Dear colleague,

When the tight Gaussians are cut out of the Gaussian transform of an orbital, the Fermi contact term converges more slowly than the energy. With $S\equiv s_{\max}$ the largest exponent kept, the fractional loss of the contact term falls as $S^{-1/2}$, whereas the energy error of a hydrogen-like ion falls as $S^{-3/2}$. I derive both laws with their coefficients and then evaluate them for a model lithium atom.

**Premises**

The electrons are nonrelativistic, and the nucleus is a fixed point charge $Z$. I use atomic units, except in the formula for the hyperfine constant, which is in SI. Lengths are thus in Bohr radii $a_0$, energies in hartrees, the exponents $\zeta$ of exponentials in $a_0^{-1}$ and the exponents $s$ of Gaussians in $a_0^{-2}$. All orbitals are real and spherically symmetric, with $\langle f|g\rangle=4\pi\int_0^\infty r^2fg\,dr$.

By truncation I mean that every Gaussian with $s>S$ is discarded, that the remaining weights are left unchanged, and that the orbitals are normalised afterwards. Order symbols refer to $S\to\infty$ with $Z$ and all $\zeta$ fixed.

The one-electron Hamiltonian $H=-\tfrac12\nabla^2-Z/r$ acts on a spherical function, smooth in $r$ for $r\ge0$, as

$$H\varphi=-\tfrac12\varphi''-\frac{\varphi'+Z\varphi}{r}.$$

For this to stay finite at the nucleus the numerator must vanish there, which is Kato's cusp condition:

$$\varphi'(0)=-Z\varphi(0).\tag{1}$$

The function $e^{-Zr}$ obeys it and is the ground state of $H$, with energy $E_0=-Z^2/2$.

**The transform**

One antiderivative gives you both the full and the truncated transform. For $x\ge0$ and $u>0$ define

$$F(x,u)=\tfrac12\left[e^{-x}\operatorname{erfc}\left(u-\frac{x}{2u}\right)+e^{x}\operatorname{erfc}\left(u+\frac{x}{2u}\right)\right],\tag{2}$$

where $\operatorname{erfc}z=1-\operatorname{erf}z=(2/\sqrt\pi)\int_z^\infty e^{-y^2}dy$. Because $(u\mp x/2u)^2=u^2+x^2/4u^2\mp x$, both terms yield the same exponential when differentiated with respect to $u$. Their inner derivatives $1\pm x/2u^2$ add up to 2, so

$$\frac{\partial F}{\partial u}=-\frac{2}{\sqrt\pi}\exp\left(-u^2-\frac{x^2}{4u^2}\right).$$

Since $F\to0$ as $u\to\infty$, integration from any $\varepsilon>0$ gives

$$\frac{2}{\sqrt\pi}\int_\varepsilon^\infty\exp\left(-u^2-\frac{x^2}{4u^2}\right)du=F(x,\varepsilon).\tag{3}$$

Now let $\varepsilon\to0$. For $x>0$ the first complementary error function in (2) tends to 2 and the second to 0, so $F\to e^{-x}$. For $x=0$ we have $F=\operatorname{erfc}\varepsilon\to1$, which is the same limit.

Put $x=\zeta r$ and $u=\zeta/(2\sqrt s)$, with $\zeta>0$. Then $x^2/4u^2=sr^2$ and $du=-\tfrac14\zeta s^{-3/2}ds$, and the minus sign reverses the limits of integration. The result is the Gaussian transform

$$e^{-\zeta r}=\int_0^\infty w_\zeta(s)\,e^{-sr^2}ds,\qquad w_\zeta(s)=\frac{\zeta}{2\sqrt\pi}\,s^{-3/2}e^{-\zeta^2/4s}.\tag{4}$$

The cut $s\le S$ corresponds to $u\ge\zeta/(2\sqrt S)$, so (3) also gives the truncated function:

$$f_\zeta(r)=\int_0^S w_\zeta(s)\,e^{-sr^2}ds=F(\zeta r,\varepsilon),\qquad\varepsilon=\frac{\zeta}{2\sqrt S}.\tag{5}$$

**What the cut does at the nucleus**

Set $r=0$ in (5) and use $\operatorname{erfc}\varepsilon=1-2\varepsilon/\sqrt\pi+O(\varepsilon^3)$. The value at the nucleus is

$$f_\zeta(0)=\operatorname{erfc}\frac{\zeta}{2\sqrt S}=1-\frac{\zeta}{\sqrt{\pi S}}+O(S^{-3/2}).\tag{6}$$

The product $s\,w_\zeta(s)$ is integrable over the finite range, so we may differentiate under the integral:

$$f_\zeta'(r)=-2r\int_0^S s\,w_\zeta(s)\,e^{-sr^2}ds.$$

Hence $f_\zeta'(0)=0$ while $f_\zeta(0)>0$. The cusp condition (1) is violated at every finite $S$, and the local energy $Hf_\zeta/f_\zeta$ diverges as $-Z/r$ at the nucleus.

The discarded part is

$$\delta_\zeta(r)=e^{-\zeta r}-f_\zeta(r)=\int_S^\infty w_\zeta(s)\,e^{-sr^2}ds.$$

The weight is positive and $e^{-sr^2}\le e^{-Sr^2}$ in this range, so $0<\delta_\zeta(r)\le e^{-Sr^2}\operatorname{erf}\varepsilon$. The cut therefore removes a peak of height about $\zeta/\sqrt{\pi S}$ and of radius of order $S^{-1/2}$. The function converges uniformly to the exponential as $S$ grows, although its slope at the nucleus stays zero.

**What it does to overlaps**

A Gaussian has the volume integral $(\pi/s)^{3/2}$. With $e^{-\zeta^2/4s}\le1$ it follows that

$$\int\delta_\zeta\,d^3r\le\frac{\pi\zeta}{2}\int_S^\infty\frac{ds}{s^3}=\frac{\pi\zeta}{4S^2}.$$

For two exponents, $e^{-\zeta r}e^{-\zeta'r}-f_\zeta f_{\zeta'}=\delta_\zeta e^{-\zeta'r}+f_\zeta\delta_{\zeta'}$, which lies between 0 and $\delta_\zeta+\delta_{\zeta'}$. The untruncated overlap is $8\pi/(\zeta+\zeta')^3$, so

$$0\le\frac{8\pi}{(\zeta+\zeta')^3}-\langle f_\zeta|f_{\zeta'}\rangle\le\frac{\pi(\zeta+\zeta')}{4S^2}.\tag{7}$$

Norms and overlaps thus change by $O(S^{-2})$, and renormalising cannot restore the loss of order $S^{-1/2}$ in (6).

**What it does to the energy**

Take $\zeta=Z$, so that $\varepsilon=Z/(2\sqrt S)$. The operator $H-E_0$ is Hermitian and annihilates $e^{-Zr}=f_Z+\delta_Z$. The terms linear in $\delta_Z$ therefore drop out of the energy error:

$$\Delta E=\frac{\langle f_Z|H|f_Z\rangle}{\langle f_Z|f_Z\rangle}-E_0=\frac{\langle\delta_Z|H-E_0|\delta_Z\rangle}{\langle f_Z|f_Z\rangle}.\tag{8}$$

The numerator is a double integral over matrix elements between Gaussians $g_s=e^{-sr^2}$. Write the kinetic part as $\tfrac12\langle g_s'|g_t'\rangle=2st\langle rg_s|rg_t\rangle$. Each term is then a radial moment of $e^{-(s+t)r^2}$, and the kinetic, Coulomb and overlap terms are, in that order,

$$\langle g_s|H-E_0|g_t\rangle=\frac{3\pi^{3/2}st}{(s+t)^{5/2}}-\frac{2\pi Z}{s+t}+\frac{Z^2\pi^{3/2}}{2(s+t)^{3/2}}.$$

Substitute $s=S/p^2$ and $t=S/q^2$, with $p$ and $q$ between 0 and 1, and abbreviate $m=pq/\sqrt{p^2+q^2}$. Then $(s+t)^{-1/2}=m/\sqrt S$ and $st/(s+t)=S/(p^2+q^2)$. The matrix element becomes $\pi^{3/2}B/\sqrt S$, where

$$B=\frac{3m^3}{p^2+q^2}-\frac{4\varepsilon}{\sqrt\pi}\,m^2+2\varepsilon^2m^3.$$

The measure $w_Z(s)\,ds$ becomes $(2\varepsilon/\sqrt\pi)\,e^{-\varepsilon^2p^2}dp$, and likewise for $t$. Write the norm as $\langle f_Z|f_Z\rangle=n\pi/Z^3$, where $n=1+O(S^{-2})$ by (7). Collecting the factors gives

$$\Delta E=\frac{Z^5}{n\sqrt\pi\,S^{3/2}}\int_0^1\!\!\int_0^1e^{-\varepsilon^2(p^2+q^2)}B\,dp\,dq.\tag{9}$$

Since $m^2\le(p^2+q^2)/4$, every term of $B$ is bounded on the square. The double integral therefore equals its value at $\varepsilon=0$, which comes from the kinetic term, plus $O(\varepsilon)$.

To find that value, use the symmetry in $p$ and $q$ to take twice the triangle $q\le p$, and put $q=py$. The integral over $p$ separates, and the substitution $z=1+y^2$ does the other one:

$$6\int_0^1p^2dp\int_0^1\frac{y^3\,dy}{(1+y^2)^{5/2}}=\int_1^2\frac{z-1}{z^{5/2}}\,dz=\frac{8-5\sqrt2}{6}.$$

The energy error is thus

$$\Delta E=\frac{8-5\sqrt2}{6\sqrt\pi}\,\frac{Z^5}{S^{3/2}}\,\bigl[1+O(\varepsilon)\bigr],\tag{10}$$

and the numerical coefficient is 0.0873.

**What it does to the contact term**

For an atom with no orbital angular momentum and electron spin one half, Fermi's contact interaction gives, to first order, the coupling $A\,\mathbf I\cdot\mathbf J$ with

$$A=\tfrac23\,\mu_0\,g_e\,g_I\,\mu_B\,\mu_N\,\rho.\tag{11}$$

Here $\mathbf I$ and $\mathbf J$ are the nuclear and electronic angular momenta in units of $\hbar$, $g_I$ and $g_e>0$ are the nuclear and electron $g$-factors, and $\mu_N$ and $\mu_B$ are the nuclear and Bohr magnetons. The quantity $\rho$ is the spin-up minus the spin-down electron density at the nucleus, in the state with $\mathbf J$ pointing up.

I describe lithium by one restricted determinant, with two electrons in a core orbital $c$ and one spin-up electron in an orbital $\chi$. I take both to be finite sums of exponentials that obey (1). Adding a multiple of $c$ to $\chi$ leaves the determinant unchanged, so $\chi$ may be replaced by the orthogonal valence orbital

$$v=\chi-\lambda c,\qquad\lambda=\frac{\langle c|\chi\rangle}{\langle c|c\rangle},$$

for which I require $v(0)\ne0$. The two core electrons cancel in the spin density, which leaves

$$\rho=\frac{v(0)^2}{\langle v|v\rangle}=\frac{[\chi(0)-\lambda c(0)]^2}{\langle\chi|\chi\rangle-\lambda^2\langle c|c\rangle}.\tag{12}$$

Condition (1) is linear, so $v=\sum_i d_i\,e^{-\zeta_ir}$ obeys it too. This means

$$\sum_i d_i\zeta_i=Z\sum_i d_i=Z\,v(0).$$

Now truncate every exponential at the same $S$ and orthogonalise again. By (7), $\lambda$ and $\langle v|v\rangle$ change by $O(S^{-2})$. By (6), the valence orbital at the nucleus becomes

$$v_S(0)=\sum_i d_i\left(1-\frac{\zeta_i}{\sqrt{\pi S}}\right)+O(S^{-3/2})=v(0)\left(1-\frac{Z}{\sqrt{\pi S}}\right)+O(S^{-3/2}).$$

Squaring this gives the fractional deficit of the truncated contact constant $A_S$:

$$D\equiv1-\frac{A_S}{A}=\frac{2Z}{\sqrt{\pi S}}-\frac{Z^2}{\pi S}+O(S^{-3/2}).\tag{13}$$

The orbital exponents have dropped out of both terms. You must therefore choose $S$ by the nuclear charge, however diffuse the valence orbital is.

Let $\eta=\Delta E/|E_0|$ be the relative energy error of the one-electron ion with the same $Z$ and the same cut. Eliminating $S$ between the leading terms of (10) and (13) gives

$$\eta\simeq\frac{\pi\,(8-5\sqrt2)}{24}\,D^3.\tag{14}$$

At this order a hundredfold increase of $S$ gains you a factor of a thousand in the energy and a factor of ten in the contact term.

**Numbers for a model lithium atom**

Take $Z=3$ and

$$c=e^{-Zr},\qquad\chi=(Z-b)\,e^{-ar}-(Z-a)\,e^{-br}.$$

Then $\chi(0)=a-b$ and $\chi'(0)=-Z(a-b)$, so both orbitals obey (1). I assume the exponents $a$ = 0.6 and $b$ = 1.0 and a nuclear $g$-factor $g_I$ = 2. The densities and frequencies below belong to this model.

With the untruncated overlaps $8\pi/(\zeta+\zeta')^3$ one finds $\lambda$ = 1.16. Equation (12) gives $\rho$ = 0.141 $a_0^{-3}$, and (11) gives $A/h$ = 226.1 MHz.

For the table I replace each exponential by (5), integrate the overlaps numerically and evaluate (12) and (11) again without expanding in $S$. The last column comes from (8) for the one-electron ion Li²⁺, whose ground state is the core orbital $c$.

| $S$ in $a_0^{-2}$ | $A_S/h$ in MHz | $D$ from (12) | $D$ from the two terms of (13) | $\eta$ from (8) |
|---|---|---|---|---|
| 100 | 157.3 | 0.304 | 0.310 | 0.00361 |
| 10000 | 218.5 | 0.0336 | 0.0336 | 4.61 × 10⁻⁶ |
| 1000000 | 225.3 | 0.00338 | 0.00338 | 4.71 × 10⁻⁹ |

In the middle row the energy of the ion is too high by 4.6 parts per million, while the contact constant is too low by 3.4 percent, or 7.6 MHz. If you want the deficit $D$ to be as small as 0.01, the two terms of (13) require you to keep Gaussians up to

$$S=\frac{Z^2}{\pi\left(1-\sqrt{1-D}\right)^2},$$

which for lithium is 1.14 × 10⁵ $a_0^{-2}$.

On logarithmic axes the energy error $\eta$ falls about three times as steeply as the contact deficit $D$, so the gap between them widens as $S$ grows. The curves, both for $Z$ = 3, are the two terms of (13) and the leading term of (10) divided by $|E_0|$. The points are the unexpanded values from the table, and they follow the curves closely except at $S$ = 100 $a_0^{-2}$, where the leading term overestimates $\eta$.

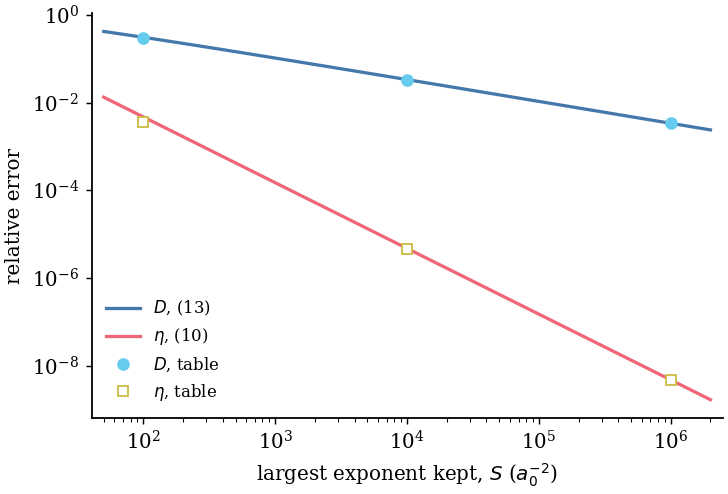

